# When a magnetic field reshapes the exciton: the first correction to the diamagnetic shift

The diamagnetic shift of an s exciton in a two-dimensional semiconductor of known reduced mass gives the size of its orbit, provided that the field leaves the orbit as it was. This text drops that assumption, derives the first correction, and evaluates it for the 2s and 3s states of a model monolayer of the MoS₂ kind in fields up to 90 T.

## Premises and the quadratic law

The field $B$ is perpendicular to the layer. The bands are parabolic, with electron mass $m_e$, hole mass $m_h$ and reduced mass $\mu$, the same in both valleys. The exciton has zero total pseudomomentum. With $\mathbf r$ the in-plane vector from hole to electron, $e>0$ and SI units, the relative motion has the Hamiltonian

$$H=\frac{p^2}{2\mu}+\frac{eB}{2}\left(\frac1{m_e}-\frac1{m_h}\right)L_z+\frac{e^2B^2}{8\mu}r^2+U(r).$$

An s state has $L_z=0$, so the second term drops out. The valley Zeeman energy adds $\pm\tfrac12 g\mu_B B$ to the $\sigma^\pm$ lines, where $g$ is defined by $E_+-E_-=g\mu_BB$. It cancels in the average $(E_++E_-)/2$, which therefore shifts as the eigenvalue of $H$ does.

First-order perturbation theory averages $r^2$ over the state at zero field. With $r_n^2=\langle r^2\rangle_{B=0}$,

$$\Delta E_n^{(1)}=\frac{e^2B^2r_n^2}{8\mu}.$$

**This is where the assumption enters: the wave function is taken as independent of $B$.** In truth the term in $r^2$ mixes the $n$s state with the other s states. Second-order perturbation theory gives, for any $U(r)$ with a nondegenerate $n$s level,

$$\Delta E_n^{(2)}=\left(\frac{e^2B^2}{8\mu}\right)^2\sum_{m\neq n}\frac{|\langle m\mathrm{s}|r^2|n\mathrm{s}\rangle|^2}{E_n-E_m},$$

where the sum includes the continuum. The first correction is thus proportional to $B^4$.

## A model in which the sum can be done

Take $U=-e^2/(4\pi\varepsilon_0\kappa r)$ with a constant $\kappa$. The natural units are

$$a=\frac{4\pi\varepsilon_0\kappa\hbar^2}{\mu e^2},\qquad E_R=\frac{\hbar^2}{2\mu a^2}.$$

With $\rho=r/a$, energy $\varepsilon=E/E_R$ and magnetic length $\ell=\sqrt{\hbar/(eB)}$, the radial function $R(\rho)$ of an s state obeys

$$-R''-\frac{R'}{\rho}-\frac{2}{\rho}R+\lambda\rho^2R=\varepsilon R,\qquad \lambda=\frac{a^4}{4\ell^4}.$$

At $\lambda=0$ the levels are $\varepsilon_0=-1/x$ with $x=(n-\tfrac12)^2$.

### A relation between averages

Set $u=\sqrt\rho\,R$, normalised so that $\int_0^\infty u^2d\rho=1$. Then

$$u''=(W-\varepsilon)u,\qquad W=-\frac1{4\rho^2}-\frac2\rho+\lambda\rho^2.$$

For a smooth function $f(\rho)$, differentiate

$$G=fu'^2-f'uu'+\tfrac12f''u^2-f(W-\varepsilon)u^2$$

and replace $u''$ by $(W-\varepsilon)u$. What remains is

$$G'=\left[\tfrac12f'''-2f'(W-\varepsilon)-fW'\right]u^2.$$

Choose $f=\rho^{k+1}$ with $k=0,1,2,\dots$ At large $\rho$ the bound state makes $G$ vanish. Near the origin $u\approx c\sqrt\rho$, so $G$ scales as $\rho^k$ and vanishes for $k\ge1$. For $k=0$ its constant part is $c^2(\tfrac14-\tfrac12+\tfrac14)=0$. The integral of $G'$ is therefore zero. With $M_k=\langle\rho^k\rangle$ this reads

$$2(k+1)\varepsilon M_k=-\frac{k^3}{2}M_{k-2}-(4k+2)M_{k-1}+2(k+2)\lambda M_{k+2},$$

where the first term on the right is absent for $k=0$.

### Averages at zero field

Write $M_k=m_k+\lambda q_k+\dots$, with $m_0=1$ and $q_0=0$. At order zero, $k=0$ gives $m_{-1}=1/x$, and $k=1,2,3,4$ give in turn

$$m_1=\frac{1+12x}{8},\qquad m_2=\frac{x(7+20x)}{8},$$

$$m_3=\frac{x(27m_1+28m_2)}{16},\qquad m_4=\frac{x(16m_2+9m_3)}{5}.$$

The radius in the quadratic law is therefore $r_n=a\sqrt{m_2}$.

### The change of the orbit

The Hellmann–Feynman theorem for a normalised bound state gives $d\varepsilon/d\lambda=M_2$. With $\varepsilon=\varepsilon_0+\lambda\varepsilon_1+\lambda^2\varepsilon_2+\dots$ it follows that

$$\varepsilon_1=m_2,\qquad \varepsilon_2=\tfrac12q_2.$$

The coefficient $q_2$ measures how the field changes the mean square radius. At first order in $\lambda$, $k=0$ gives $q_{-1}=m_2$. Then $k=1$ and $k=2$ give

$$q_1=\frac x4\left[(1+6x)m_2-6m_3\right],\qquad q_2=\frac x3\left[5q_1-4m_4+3m_2^2\right].$$

No sum over intermediate states is left to do.

### Result

The ratio of the $B^4$ term to the quadratic term is $\lambda q_2/(2m_2)$. Since $\lambda=r_n^4/(4m_2^2\ell^4)$,

$$\boxed{\Delta E_n=\frac{e^2B^2r_n^2}{8\mu}\left[1-C_n\left(\frac{r_n}{\ell}\right)^4+\dots\right],\qquad C_n=-\frac{q_2}{8m_2^3}}$$

For 2s, $x=9/4$ and $C_2=$ 0.0458. For 3s, $x=25/4$ and $C_3=$ 0.0138. Both are positive: the field shrinks these orbits, and the shift grows more slowly than $B^2$.

The coefficients sharpen the condition that the magnetic length exceed the radius. At $r_n=\ell$ the correction is 4.58 % of the quadratic term for 2s and 1.38 % for 3s. Beyond that point it grows as the fourth power of the radius over the magnetic length, hence as $B^2$ for a given state.

## How large it is up to 90 T

The model monolayer has an assumed reduced mass of 0.27 free-electron masses and an assumed screening constant $\kappa=$ 4.5. These give $a=$ 0.882 nm and $E_R=$ 181 meV. All energies and radii below belong to this model and are not measured properties of MoS₂.

The zero-field radii are $r_2=$ 3.37 nm and $r_3=$ 8.96 nm. At 90 T the magnetic length is 2.70 nm, which is smaller than both. The 2s radius equals the magnetic length at 57.9 T, the 3s radius at 8.21 T.

To see what the truncated series is worth, the radial equation can also be solved with the field included in full. Expand $R$ in the functions $e^{-s/2}L_j(s)$, where $s=b\rho$, $L_j$ is a Laguerre polynomial and $j=0,\dots,39$. Multiplying the radial equation by $\rho$ and projecting gives

$$\left[b\left(D-\tfrac14X\right)-2+\frac{\lambda}{b^3}X^3\right]\mathbf c=\frac{\varepsilon}{b}X\mathbf c.$$

Here $D$ is diagonal with entries $j+\tfrac12$. The matrix $X$ represents multiplication by $s$: its diagonal entries are $2j+1$, and its entries between $j$ and $j+1$ are $-(j+1)$. The scale $b=4/3$ is used; at 90 T, $b=2$ gives the same 2s and 3s shifts to within one part in $10^5$.

| State and field | Quadratic term (meV) | $B^4$ term (meV) | Ratio of the two (%) | Full solution (meV) |
|---|---:|---:|---:|---:|
| 2s, 90 T | 7.50 | −0.831 | −11.1 | 6.90 |
| 3s, 20 T | 2.61 | −0.214 | −8.20 | 2.44 |
| 3s, 90 T | 52.9 | −87.9 | −166 | 32.6 |

In each row the full shift lies below the quadratic term. For 2s at 90 T the quadratic law overestimates the shift by 8.81 %.

For 3s at 90 T the $B^4$ term is larger in magnitude than the term it should correct. The sum of the two is negative. That sign is impossible, because $d\varepsilon/d\lambda=\langle\rho^2\rangle>0$ makes the level rise with field. The two-term series has lost its meaning there, and the full solution has to take its place.

A working limit follows from setting the correction to one tenth of the quadratic term. Since the ratio grows as $B^2$, this happens at 85.5 T for 2s and at 22.1 T for 3s.

Cutting the series off after the $B^4$ term is tested here for the 3s state, whose shift is plotted against field for a reduced mass of 0.27 free-electron masses and $\kappa=$ 4.5. The two-term sum follows the full solution at low field, but beyond the marked working limit it bends away, passes through a maximum and turns negative. The full solution keeps rising, ever further below the quadratic term.

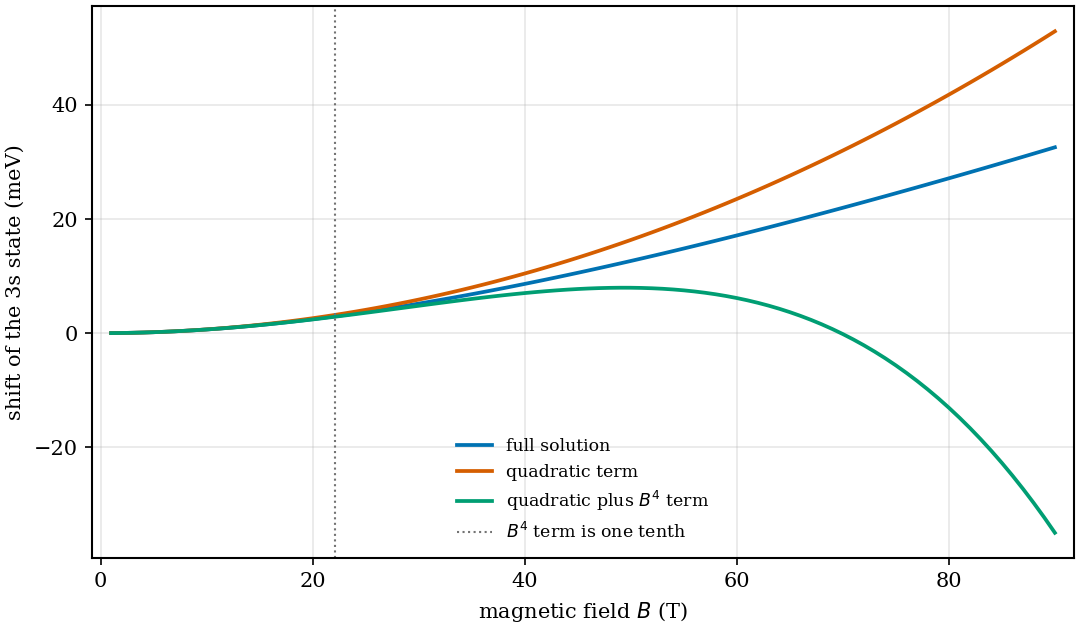

## What this does to an extracted radius

Suppose the averaged line shift at one field is converted to a radius by the quadratic law:

$$r_{\text{app}}=\sqrt{\frac{8\mu\,\Delta E_n}{e^2B^2}}.$$

To the order derived here,

$$r_{\text{app}}=r_n\sqrt{1-C_n(r_n/\ell)^4},$$

so the radius comes out too small. With the full shift of the 3s state at 90 T, the model gives an apparent radius of 7.03 nm in place of the zero-field value of 8.96 nm.

The remedy follows from the same expansion. Fit the averaged energy to $E_0+\sigma B^2-\tau B^4$ with $\tau$ free, over fields where the quartic term remains a small part of the quadratic one. The radius is then $r_n=\sqrt{8\mu\sigma}/e$. Averaging the two circular polarisations first removes the valley Zeeman term.

## The other end of the field range

At high field, measure lengths in units of $\ell$. The kinetic and diamagnetic terms then scale as $B$, while the Coulomb term scales as $1/\ell\propto\sqrt B$. Without the Coulomb term, $H$ for s states is a two-dimensional oscillator of frequency $eB/(2\mu)$, and its levels are

$$E_n=\left(n-\tfrac12\right)\frac{\hbar eB}{\mu}.$$

The Coulomb term changes the slope $dE_n/dB$ by an amount proportional to $1/\sqrt B$ at leading order, so the slope tends to $(n-\tfrac12)\hbar e/\mu$.

At 90 T the full solution, differenced between fields 1 % above and below, has 22.2 % of this slope for 2s and 51.8 % for 3s. In this model, a reduced mass obtained by equating the 3s slope at 90 T to the limiting slope would be too large by the factor 1.93. The 3s state at this field is thus described neither by the two-term expansion nor by the limiting slope; its energy follows from the radial equation with both the Coulomb and the diamagnetic term retained.